# Frantz–Nodvik amplification of short pulses, one pass and many

## 1. Premises and conventions

- Light of intensity $I(z,t)$ (power per area) travels along $+z$ through an amplifier $0\le z\le L$. Intensity and populations do not vary across the beam.
- One photon energy $h\nu$ and one group velocity $v$ serve for the whole pulse spectrum.
- The active ions have a lower manifold with density $N_1$ and an upper manifold with density $N_2$. Their sum $N(z)=N_1+N_2$ does not change in time.
- Relaxation within each manifold is fast against the pulse duration. The cross sections per ion, $\sigma_e$ for emission from the upper manifold and $\sigma_a$ for absorption from the lower one, are therefore constants. They are also taken as equal for all frequencies in the pulse.
- Dephasing is fast against the pulse duration, so rate equations hold.
- The pulse is short against pumping and against decay of the upper manifold. Both are left out while light is present.
- The medium has no other loss.
- The pulse starts at a finite time, has finite fluence, and is smooth enough to exchange derivatives and integrals.

Fluence $F$ is energy per area, and $\ln$ is the natural logarithm.

## 2. Rate equations

The photon flux is $I/h\nu$. Each stimulated emission removes one ion from the upper manifold and adds one photon; each absorption does the reverse. Define the gain coefficient

$$g=\sigma_e N_2-\sigma_a N_1 .$$

Ion balance and photon balance then read

$$\frac{\partial N_2}{\partial t}=-\frac{gI}{h\nu},\qquad \frac{\partial I}{\partial z}+\frac1v\frac{\partial I}{\partial t}=gI. \tag{1}$$

**Saturation fluence.** Since $N_1=N-N_2$,

$$g=(\sigma_e+\sigma_a)N_2-\sigma_a N .$$

One ion leaving the upper manifold lowers $g$ twice: it no longer emits, and it can now absorb. With $N$ constant in time,

$$\frac{\partial g}{\partial t}=(\sigma_e+\sigma_a)\frac{\partial N_2}{\partial t}=-\frac{gI}{F_{sat}},\qquad F_{sat}=\frac{h\nu}{\sigma_e+\sigma_a}. \tag{2}$$

**Retarded time.** Let $\tau=t-z/v$ and use $(z,\tau)$ as variables. The chain rule turns $\partial_z+v^{-1}\partial_t$ into $\partial_z$ at fixed $\tau$, and $\partial_t$ into $\partial_\tau$. Hence

$$\frac{\partial I}{\partial z}=gI,\qquad \frac{\partial g}{\partial\tau}=-\frac{gI}{F_{sat}}. \tag{3}$$

## 3. Reduction to one ordinary equation

Let $F(z,\tau)$ be the fluence that has passed plane $z$ up to $\tau$:

$$F(z,\tau)=\int_{-\infty}^{\tau}I(z,\tau')\,d\tau' ,\qquad \frac{\partial F}{\partial\tau}=I .$$

Let $g_0(z)$ be the gain coefficient before the pulse. It may depend on $z$ in any continuous way.

**Step a.** At fixed $z$ the second equation of (3) is linear in $g$. Its solution is

$$g(z,\tau)=g_0(z)\,e^{-F(z,\tau)/F_{sat}}. \tag{4}$$

**Step b.** Eliminate $gI$ from (3): $\partial I/\partial z=-F_{sat}\,\partial g/\partial\tau$. Integrate over $\tau$ from before the pulse:

$$\frac{\partial F}{\partial z}=F_{sat}\,[g_0(z)-g(z,\tau)]. \tag{5}$$

This is energy conservation: the fluence gained per length equals the energy taken from the ions.

**Step c.** Insert (4) in (5) and write $u=F/F_{sat}$:

$$\frac{\partial u}{\partial z}=g_0(z)\left(1-e^{-u}\right). \tag{6}$$

The time $\tau$ is now a mere parameter.

## 4. Integration

If $u(0,\tau)=0$, then $u=0$ solves (6) at all $z$. If $u(0,\tau)>0$, then $u$ stays positive, because solutions of (6) with different starting values cannot meet. Division by $1-e^{-u}$ is then allowed. Since

$$\frac{1}{1-e^{-u}}=\frac{e^u}{e^u-1}=\frac{d}{du}\ln(e^u-1),$$

integration from $0$ to $L$ gives

$$\ln\frac{e^{u(L)}-1}{e^{u(0)}-1}=\int_0^L g_0\,dz=\ln G_0 .$$

Here $G_0$ is the gain before the pulse. Let $F_{in}$ and $F_{out}$ be the fluences at $z=0$ and $z=L$ up to the same $\tau$. Solving for $u(L)$,

$$\boxed{F_{out}=F_{sat}\ln\left\{1+G_0\left[e^{F_{in}/F_{sat}}-1\right]\right\}} \tag{7}$$

The zero-input case satisfies (7) too. Taken after the pulse has ended, (7) links the total fluences. Neither pulse shape nor duration appears in it. Stretching a pulse at fixed fluence therefore lowers its mean intensity and leaves the extracted energy unchanged, within the premises.

## 5. Instantaneous gain

Differentiate (7) with respect to $\tau$. Since $dF_{in}/d\tau=I_{in}$ and $dF_{out}/d\tau=I_{out}$,

$$G(\tau)=\frac{I_{out}}{I_{in}}=\frac{dF_{out}}{dF_{in}}=\frac{G_0e^{u}}{1+G_0(e^{u}-1)},\qquad u=\frac{F_{in}(\tau)}{F_{sat}} .$$

Divide numerator and denominator by $G_0e^u$:

$$\boxed{G(\tau)=\frac{1}{1-(1-1/G_0)\,e^{-F_{in}(\tau)/F_{sat}}}} \tag{8}$$

For $G_0>1$ the denominator rises with $F_{in}(\tau)$. The gain thus falls from $G_0$ at the leading edge towards 1, and stays above 1 at finite fluence.

**Gain left behind.** Integrate (5) over $z$, with $\ln G(\tau)=\int_0^L g(z,\tau)\,dz$:

$$F_{out}-F_{in}=F_{sat}\,[\ln G_0-\ln G(\tau)]. \tag{9}$$

Inserting (7) in (9) returns (8). So (8), taken at the end of the pulse, is also the gain that the next pulse meets if neither pumping nor decay acts in between.

## 6. Limits and extractable fluence

**Weak input.** For $F_{in}\ll F_{sat}$ and $G_0F_{in}\ll F_{sat}$, expand the exponential and the logarithm in (7) to first order: $F_{out}\simeq G_0F_{in}$.

**Strong input.** Take $e^{u}$ out of the logarithm in (7):

$$F_{out}-F_{in}=F_{sat}\ln\left[G_0-(G_0-1)e^{-F_{in}/F_{sat}}\right]. \tag{10}$$

For $G_0>1$ this rises with $F_{in}$ and tends to

$$F_{ext}=F_{sat}\ln G_0 . \tag{11}$$

**Meaning.** By (2) and the expression for $g$ in terms of $N_2$,

$$F_{ext}=h\nu\int_0^L\left[N_2-\frac{\sigma_a N}{\sigma_e+\sigma_a}\right]dz ,$$

with $N_2$ taken before the pulse. The subtracted density is the upper population at transparency, $g=0$. Hence $F_{ext}$ is the energy per area stored above transparency. It equals the full $h\nu\int N_2\,dz$ if $\sigma_a=0$.

The output fluence follows $G_0F_{in}$ at weak input, then bends over and approaches $F_{in}+F_{ext}$ from below. The curves show (7) and these two limits against the input fluence, all in units of $F_{sat}$, for an assumed initial gain $G_0=$ 4. Around the crossing of the two limits, the full result lies clearly below both.

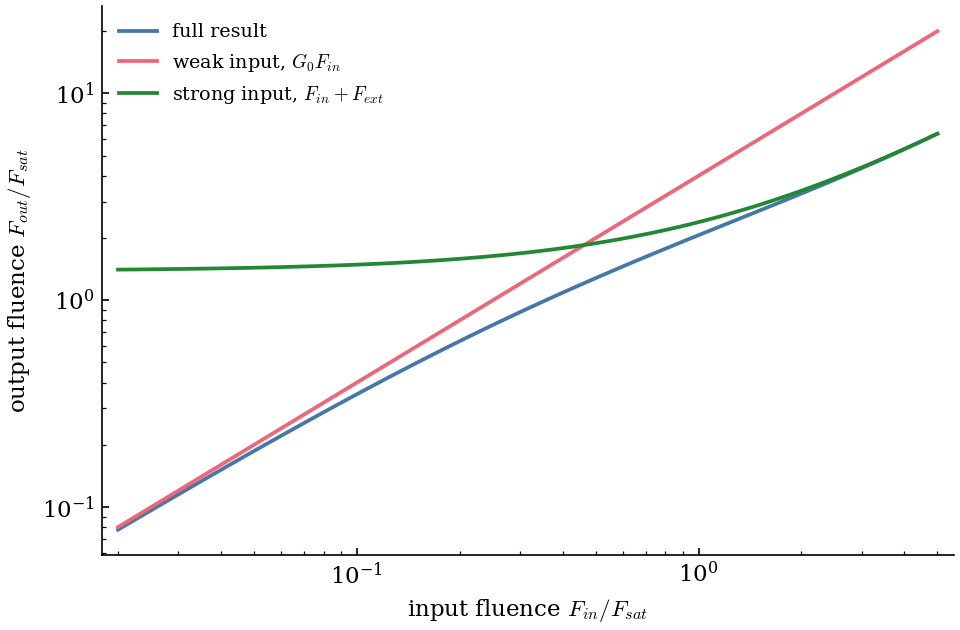

## 7. Several passes

Further premises:

- The pulse crosses the same ions on every pass, with the same beam area and along $\pm z$.
- One pass is over before the next begins.
- Pumping and decay are left out for the whole sequence.
- Mirrors between passes transmit a fraction $T$ of the fluence, $0<T\le1$. The output is taken directly behind the crystal on the last pass.

Reversing the direction changes nothing in (7), because the derivation allows any profile $g_0(z)$ and the result contains its integral alone.

Let pass $k$ start with gain $G_k$ and scaled input $u_k=F_{in,k}/F_{sat}$, and let $w_k=F_{out,k}/F_{sat}$. Equations (7) and (9) give

$$w_k=\ln\left[1+G_k(e^{u_k}-1)\right],\qquad G_{k+1}=G_k\,e^{u_k-w_k},\qquad u_{k+1}=T\,w_k. \tag{12}$$

**Energy account.** Sum (9) over $n$ passes. The intermediate gains cancel:

$$\sum_{k=1}^{n}(F_{out,k}-F_{in,k})=F_{sat}\ln\frac{G_1}{G_{n+1}} . \tag{13}$$

The extracted part of $F_{ext}=F_{sat}\ln G_1$ is therefore $\eta_n=1-\ln G_{n+1}/\ln G_1$.

**Best number of passes.** Let $G_1>1$. By (8), $1<G_{k+1}<G_k$. By (12), $w_k$ rises with both $u_k$ and $G_k$. Suppose that one pass brings no increase, $w_{k+1}\le w_k$. Then $u_{k+2}\le u_{k+1}$ and $G_{k+2}<G_{k+1}$, so $w_{k+2}<w_{k+1}$. Once the output stops rising, it falls on every later pass. The first maximum of $w_k$ is the greatest output.

**Leading and trailing edge.** On pass $k$ the leading edge meets gain $G_k$ and the trailing edge $G_{k+1}$. After $n$ passes their total gains are

$$T^{\,n-1}G_1G_2\cdots G_n\quad\text{and}\quad T^{\,n-1}G_2G_3\cdots G_{n+1}.$$

Their ratio is

$$\frac{\text{leading}}{\text{trailing}}=\frac{G_1}{G_{n+1}} . \tag{14}$$

In a stretched pulse whose long wavelengths come first, saturation thus favours the long wavelengths, even though the cross sections are equal for all of them.

## 8. Illustration: multipass Ti:sapphire with a stretched pulse

Take a model amplifier of this kind. Its assumed parameters are:

- saturation fluence $F_{sat}=$ 0.9 J/cm²;
- single-pass gain before the pulse $G_1=$ 4;
- mirror transmission between passes $T=$ 0.95.

The pulse has a vacuum wavelength of 800 nm, a stretched duration, from first to last light, of 200 ps and a first input fluence of 0.05 J/cm².

**Cross section.** The photon energy is $h\nu=hc/\lambda=$ 1.55 eV. By (2) the model has $\sigma_e+\sigma_a=h\nu/F_{sat}=$ 2.76 × 10⁻¹⁹ cm².

**Extractable fluence.** By (11), $F_{ext}=$ 1.25 J/cm².

**Passes.** Start from $u_1=F_{in,1}/F_{sat}=$ 0.0556 and iterate (12):

| Pass $k$ | $G_k$ at start | $F_{in,k}$ (J/cm²) | $F_{out,k}$ (J/cm²) | $G_{k+1}$ at end |
|---|---|---|---|---|
| 1 | 4.00 | 0.0500 | 0.185 | 3.44 |
| 2 | 3.44 | 0.176 | 0.500 | 2.40 |
| 3 | 2.40 | 0.475 | 0.884 | 1.52 |
| 4 | 1.52 | 0.840 | 1.09 | 1.16 |
| 5 | 1.16 | 1.03 | 1.13 | 1.04 |
| 6 | 1.04 | 1.07 | 1.10 | 1.01 |

The output rises up to pass 5 and is lower on pass 6. By the argument of section 7, five passes give this model its greatest output.

**Energy account for five passes.** By (13) the pulse extracts 1.21 J/cm², a fraction $\eta_5=$ 0.968 of $F_{ext}$. The first pass alone extracts a fraction 0.108. The four mirror transfers take away 0.133 J/cm². Input plus extraction minus mirror loss gives the output, 1.13 J/cm².

**Pulse shape.** By (14) the leading edge is amplified 3.83 times as much as the trailing edge. The total gains are 47.5 and 12.4; the fluence gain, 22.5, lies between them.

**Intensity.** The gain is finite and positive at every instant, so the pulse keeps its duration from first to last light. The mean output intensity over 200 ps is

$$\frac{F_{out,5}}{t_p}=\ \text{5.63 × 10⁹ W/cm}^2 .$$